\section{Interfacial-energy criterion for compound detachment}

\subsection{System, premises and result}

A particle of the compound Cu$_6$Sn$_5$ (phase $C$) rests on a chromium base (phase $B$) under molten Sn--Pb solder (phase $L$). The copper that covered the chromium is taken to have been consumed, so that the particle touches the base directly over a flat face of area $A$, and the liquid covers the rest of both solids. In the \emph{attached} state no liquid lies between this face and the base. In the \emph{detached} state the particle has been translated into the liquid, beyond the range of its interaction with the base.

Four premises are common to both derivations. The temperature $T$ is uniform and constant. The solids are rigid and unstrained, and they neither grow nor dissolve during detachment, so that the particle keeps its volume and shape. Gravity and imposed flow are absent. The edge of the contact face carries no energy of its own.

Let $\gamma_{CB}$, $\gamma_{CL}$ and $\gamma_{BL}$ be the reversible works of forming unit area of the three interfaces, with $\gamma_{CL}$ taken for the orientation of the contact face. Let $W$ be the reversible work of detachment per unit contact area, counted positive when it is done on the system. The result to be derived is
\begin{equation}
W=\gamma_{CL}+\gamma_{BL}-\gamma_{CB}.
\label{eq:W}
\end{equation}
Detachment is called \emph{spontaneous} when the passage from the attached to the detached state can deliver work, that is, when $W<0$. The criterion is then
\begin{equation}
\gamma_{CB}>\gamma_{CL}+\gamma_{BL}.
\label{eq:criterion}
\end{equation}

\subsection{First derivation: thermodynamic comparison of the two states}

Enclose the particle, a portion of the base and the adjoining liquid in a region of fixed volume. The melt outside is a reservoir that fixes the temperature and the chemical potentials $\mu_k$ of the components exchanged with it. The region has energy $U$, entropy $S$ and particle numbers $N_k$, and its grand potential is
\begin{equation}
\Omega=U-TS-\sum_k\mu_kN_k .
\end{equation}
Suppose that an external agent does work $\mathcal{W}$ in moving the particle. By conservation of energy and matter the reservoir gains the energy $\mathcal{W}-\Delta U$ and the particle numbers $-\Delta N_k$. Its volume is fixed, so its entropy changes according to
\begin{equation}
T\,\Delta S_{\mathrm{res}}=\mathcal{W}-\Delta U+\sum_k\mu_k\,\Delta N_k .
\end{equation}
Adding $T\,\Delta S$ for the region and applying the second law gives
\begin{equation}
T\,\Delta S_{\mathrm{tot}}=\mathcal{W}-\Delta\Omega\geq 0 .
\label{eq:second}
\end{equation}
The reversible work is therefore $\Delta\Omega$, and $W=\Delta\Omega/A$.

To evaluate $\Omega$, use the Gibbs construction. Each phase is continued with its bulk grand-potential density $\omega_C$, $\omega_B$ or $\omega_L$ up to a dividing surface, and the remainder of $\Omega$ is assigned to the interfaces. By Eq.~\eqref{eq:second}, this excess per unit area is the reversible work of forming the interface at fixed phase volumes, and so equals the corresponding $\gamma$. The dividing surfaces are placed so that each solid has the same volume in both states. Since the total volume is fixed, the volume of the liquid is also the same, and the bulk term
\begin{equation}
\Omega_{\mathrm{bulk}}=\omega_CV_C+\omega_BV_B+\omega_LV_L
\end{equation}
is common to the two states.

Let $A_B$ be the area of the base within the region. Let $\Omega_{\mathrm{rest}}$ be the interfacial energy of all the faces of the particle other than the contact face. These faces meet the liquid in both states and keep their areas and orientations, so $\Omega_{\mathrm{rest}}$ is also common to the two. In the attached state the particle covers an area $A$ of the base and the liquid covers $A_B-A$:
\begin{equation}
\Omega_{\mathrm{att}}=\Omega_{\mathrm{bulk}}+\Omega_{\mathrm{rest}}+\gamma_{CB}A+\gamma_{BL}(A_B-A).
\label{eq:att}
\end{equation}
In the detached state the liquid covers the whole base and the former contact face:
\begin{equation}
\Omega_{\mathrm{det}}=\Omega_{\mathrm{bulk}}+\Omega_{\mathrm{rest}}+\gamma_{CL}A+\gamma_{BL}A_B .
\label{eq:det}
\end{equation}
Subtraction gives
\begin{equation}
\Delta\Omega=\Omega_{\mathrm{det}}-\Omega_{\mathrm{att}}=(\gamma_{CL}+\gamma_{BL}-\gamma_{CB})\,A,
\label{eq:dOmega}
\end{equation}
which is Eq.~\eqref{eq:W}. With no external work, Eq.~\eqref{eq:second} gives $\Delta S_{\mathrm{tot}}=-WA/T$. Detachment thus produces entropy when Eq.~\eqref{eq:criterion} holds, and it requires a work of at least $WA$ when the inequality is reversed. The area $A$ is a positive factor, so the sign of $\Delta\Omega$ is independent of the size of the particle.

\subsection{Second derivation: integration of the force on the particle}

The second method uses no thermodynamic potential. It finds the force on the particle from the attractions between its material, the base and the liquid, and integrates that force along a path of removal.

Treat the phases as uniform, incompressible continua with sharp boundaries. Two volume elements $dV$ and $dV'$ of phases $i$ and $j$, a distance $r$ apart, have the potential energy $u_{ij}(r)\,dV\,dV'$, with $u_{ij}=u_{ji}$, and these energies add in pairs. The integrals of $r^2|u_{ij}|$ and $r^3|u_{ij}|$ over $r$ are taken to be finite. We work in the limit in which the particle is large compared with the range of $u_{ij}$, so that the solids on either side of the contact act as half-spaces.

\paragraph{Attraction between half-spaces.}
Consider a point of phase $i$ at a distance $z$ outside a half-space of phase $j$. A sphere of radius $r>z$ about this point has the area $2\pi r(r-z)$ inside the half-space. The potential energy per unit volume at the point is therefore
\begin{equation}
\phi_{ij}(z)=2\pi\int_z^\infty r\,(r-z)\,u_{ij}(r)\,dr .
\label{eq:phi}
\end{equation}
A layer of thickness $dz$ is drawn toward the half-space with a force $\phi_{ij}'(z)\,dz$ per unit area. Summing over layers gives the attraction per unit area between two half-spaces a distance $h$ apart,
\begin{equation}
f_{ij}(h)=\int_h^\infty\phi_{ij}'(z)\,dz=-\phi_{ij}(h).
\label{eq:f}
\end{equation}
The work of separating them from contact across an empty gap follows on exchanging the order of integration:
\begin{equation}
w_{ij}=\int_0^\infty f_{ij}(h)\,dh=-\pi\int_0^\infty r^3u_{ij}(r)\,dr .
\label{eq:wij}
\end{equation}

Now cleave a column of phase $i$ and a column of phase $j$, each of unit cross-section, at the cost $w_{ii}+w_{jj}$. Joining the halves crosswise returns the work $2w_{ij}$ and leaves two unit areas of $ij$ interface. Hence
\begin{equation}
\gamma_{ij}=\tfrac12\,(w_{ii}+w_{jj})-w_{ij}.
\label{eq:gamma}
\end{equation}

\paragraph{Pressure in the liquid film.}
Lift the particle slowly, with its face parallel to the base. The base fills $z<0$, a liquid film fills $0<z<h$, and the compound lies at $z>h$. The film communicates with the bulk melt and is in hydrostatic equilibrium. If $\Phi$ is the potential energy per unit volume of liquid and $p$ is the pressure that maintains incompressibility, then $\nabla p=-\nabla\Phi$. Thus $p+\Phi=p_0+\Phi_0$, where the subscript $0$ denotes the bulk melt.

The surroundings of a point in the film differ from those of a point in the bulk melt in that one half-space of liquid has been replaced by base and another by compound. Therefore
\begin{equation}
\Phi(z)-\Phi_0=\phi_{BL}(z)-\phi_{LL}(z)+\phi_{CL}(h-z)-\phi_{LL}(h-z).
\end{equation}
Setting $z=h$ and using Eq.~\eqref{eq:f} gives the pressure on the face of the particle,
\begin{equation}
p_C(h)=p_0+f_{BL}(h)-f_{LL}(h)+f_{CL}(0)-f_{LL}(0).
\label{eq:p}
\end{equation}

\paragraph{Net force and work.}
Count forces per unit contact area, positive toward the base. The base attracts the particle with $f_{CB}(h)$. The film is a half-space of liquid at distance zero less a half-space at distance $h$, so it attracts the particle with $f_{CL}(0)-f_{CL}(h)$. The pressure pushes the particle away. The sum on the contact side is
\begin{equation}
F_{\mathrm{face}}(h)=f_{CB}(h)+f_{CL}(0)-f_{CL}(h)-p_C(h).
\end{equation}
The forces from the liquid at the other faces are independent of $h$. A particle far from the base feels no net force, so these forces add up to $-F_{\mathrm{face}}(\infty)$. Inserting Eq.~\eqref{eq:p}, the constant terms cancel and the net force is
\begin{equation}
F(h)=f_{CB}(h)-f_{CL}(h)-f_{BL}(h)+f_{LL}(h).
\label{eq:F}
\end{equation}
The agent that lifts the particle does the work $\int F\,dh$ per unit area. By Eq.~\eqref{eq:wij},
\begin{equation}
W=\int_0^\infty F(h)\,dh=w_{CB}-w_{CL}-w_{BL}+w_{LL}.
\label{eq:work}
\end{equation}
Equation~\eqref{eq:gamma} eliminates the three works that involve unlike phases:
\begin{equation}
\begin{split}
W={}&\left[\tfrac12(w_{CC}+w_{BB})-\gamma_{CB}\right]
-\left[\tfrac12(w_{CC}+w_{LL})-\gamma_{CL}\right]\\
&-\left[\tfrac12(w_{BB}+w_{LL})-\gamma_{BL}\right]+w_{LL}\\
={}&\gamma_{CL}+\gamma_{BL}-\gamma_{CB}.
\end{split}
\end{equation}
This is again Eq.~\eqref{eq:W}. When Eq.~\eqref{eq:criterion} holds, the forces on the particle do net positive work in expelling it from the base.

\subsection{The force along the path in a model system}

Assume for all pairs the potential
\begin{equation}
u_{ij}(r)=-\frac{w_{ij}}{2\pi\lambda^3}\,\frac{e^{-r/\lambda}}{r},
\end{equation}
with the same range $\lambda$. Equations~\eqref{eq:phi}, \eqref{eq:f}, \eqref{eq:F} and \eqref{eq:work} then yield
\begin{equation}
f_{ij}(h)=\frac{w_{ij}}{\lambda}\,e^{-h/\lambda},
\qquad
F(h)=\frac{W}{\lambda}\,e^{-h/\lambda}.
\label{eq:single}
\end{equation}
For $W<0$ this force is repulsive at every separation, and the particle leaves without a barrier.

As a model of the compound on its base, assume $\gamma_{CL}=0.10$~J/m$^2$, $\gamma_{BL}=0.50$~J/m$^2$, $\gamma_{CB}=0.65$~J/m$^2$, $\lambda=0.5$~nm and a circular contact of radius $500$~nm. The results that follow belong to this model. The threshold for $\gamma_{CB}$ is $0.60$~J/m$^2$ and is exceeded, with $W=-0.050$~J/m$^2$. Equation~\eqref{eq:dOmega} gives $\Delta\Omega=-3.93 \times 10^{-14}$~J, and Eq.~\eqref{eq:single} gives $F(0)=-100$~MPa.

Next divide each $w_{ij}$ between two terms of the same form, with ranges $\lambda$ and $2\lambda$, which leaves the three interfacial energies unchanged. Let $W_1$ and $W_2=W-W_1$ be the contributions of the two terms to Eq.~\eqref{eq:work}. Since the force is linear in the potentials,
\begin{equation}
F(h)=\frac{W_1}{\lambda}\,e^{-h/\lambda}+\frac{W_2}{2\lambda}\,e^{-h/(2\lambda)} .
\end{equation}
If $W<0$ and $W_1>-W$, the force at contact, $F(0)=(W_1+W)/(2\lambda)$, is attractive. It changes sign at a separation $h^*$, and the work per unit area needed to reach that separation is $E^*$, where
\begin{equation}
h^*=2\lambda\ln\frac{2W_1}{W_1-W},
\qquad
E^*=\int_0^{h^*}F\,dh=\frac{(W_1+W)^2}{4W_1}.
\label{eq:barrier}
\end{equation}
An assumed $W_1=0.15$~J/m$^2$ gives $h^*=0.405$~nm and $E^*=0.0167$~J/m$^2$. The same three interfacial energies are thus compatible both with a barrier to parallel lifting and with its absence. Equation~\eqref{eq:criterion} fixes the sign of the total work and leaves the barrier undetermined.

The plot below shows $F(h)$ for the two potentials, with $\lambda=0.5$~nm and, for the potential with two ranges, $W_1=0.15$~J/m$^2$. With one range the force is repulsive throughout, whereas with two it is attractive up to $h^*$ and repulsive beyond, and the area under its positive part is the barrier $E^*$. Integrated over all separations, both curves give the same work, $W=-0.050$~J/m$^2$.

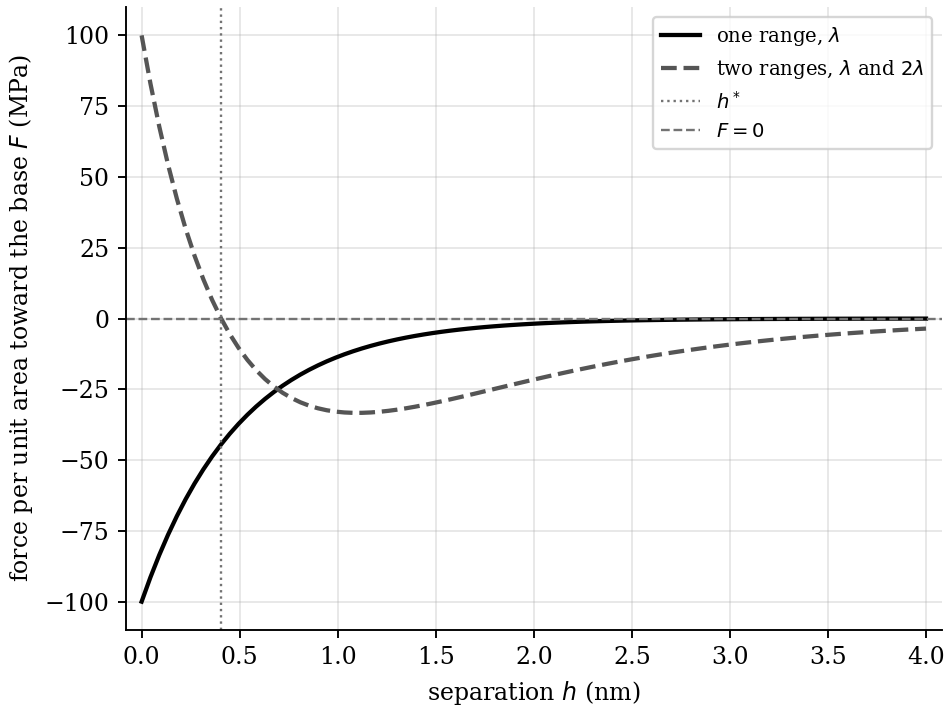

\subsection{What each route assumes}

\paragraph{The thermodynamic route.}
Beyond the four common premises, the first derivation assumes that each interface has a definite excess grand potential at the temperature and chemical potentials of the melt, and that these conditions are the same before and after detachment. It assumes no law of force and no path. The interfacial energies may depend on crystal orientation and may include adsorption from the solder, provided that each is taken for the orientation and composition that occur in the two states. Its result is the difference between these states.

\paragraph{The mechanical route.}
The second derivation assumes central, pairwise additive interactions between uniform, incompressible phases, with a range short compared with the particle. Within these premises the interfacial energies are independent of orientation and the interfaces carry no adsorbed excess. The route also assumes a path: the face stays parallel to the base, and liquid fills the gap as a continuum in hydrostatic equilibrium at every separation. These further premises supply the force $F(h)$, and with it the barrier of Eq.~\eqref{eq:barrier}.

\paragraph{The shared premise of fixed shape.}
Both routes use the fixed shape to remove the other faces from the balance, the first through the constancy of $\Omega_{\mathrm{rest}}$ and the second through the constancy of the forces on those faces. To lift this premise, let $\gamma_{CL}$ be isotropic and let the particle change shape at constant volume $4\pi R^3/3$. Denote its total surface area, contact face included, by $\Sigma$. From Eqs.~\eqref{eq:att} and \eqref{eq:det}, the grand potential of an attached particle exceeds that of the detached sphere by
\begin{equation}
D=\gamma_{CL}\,(\Sigma-4\pi R^2)-WA .
\end{equation}
The isoperimetric inequality gives $\Sigma\geq4\pi R^2$. For $\gamma_{CL}>0$ and $W<0$, every attached shape therefore lies above the detached sphere.

For $W>0$, take a spherical cap of height $H$ and contact radius $a$, for which $A=\pi a^2$ and $\Sigma=\pi(2a^2+H^2)$. The volume condition $H(3a^2+H^2)=8R^3$ gives $H=2R-a^2/(2R)+O(a^6)$, so that
\begin{equation}
D=-\pi Wa^2+\frac{\pi\gamma_{CL}}{4R^2}\,a^4+O(a^6).
\end{equation}
This is negative for sufficiently small $a$, and an attached shape then lies below the detached sphere. For isotropic $\gamma_{CL}$, a particle free to change its shape thus has the same threshold, $\gamma_{CB}=\gamma_{CL}+\gamma_{BL}$, as a particle of fixed shape.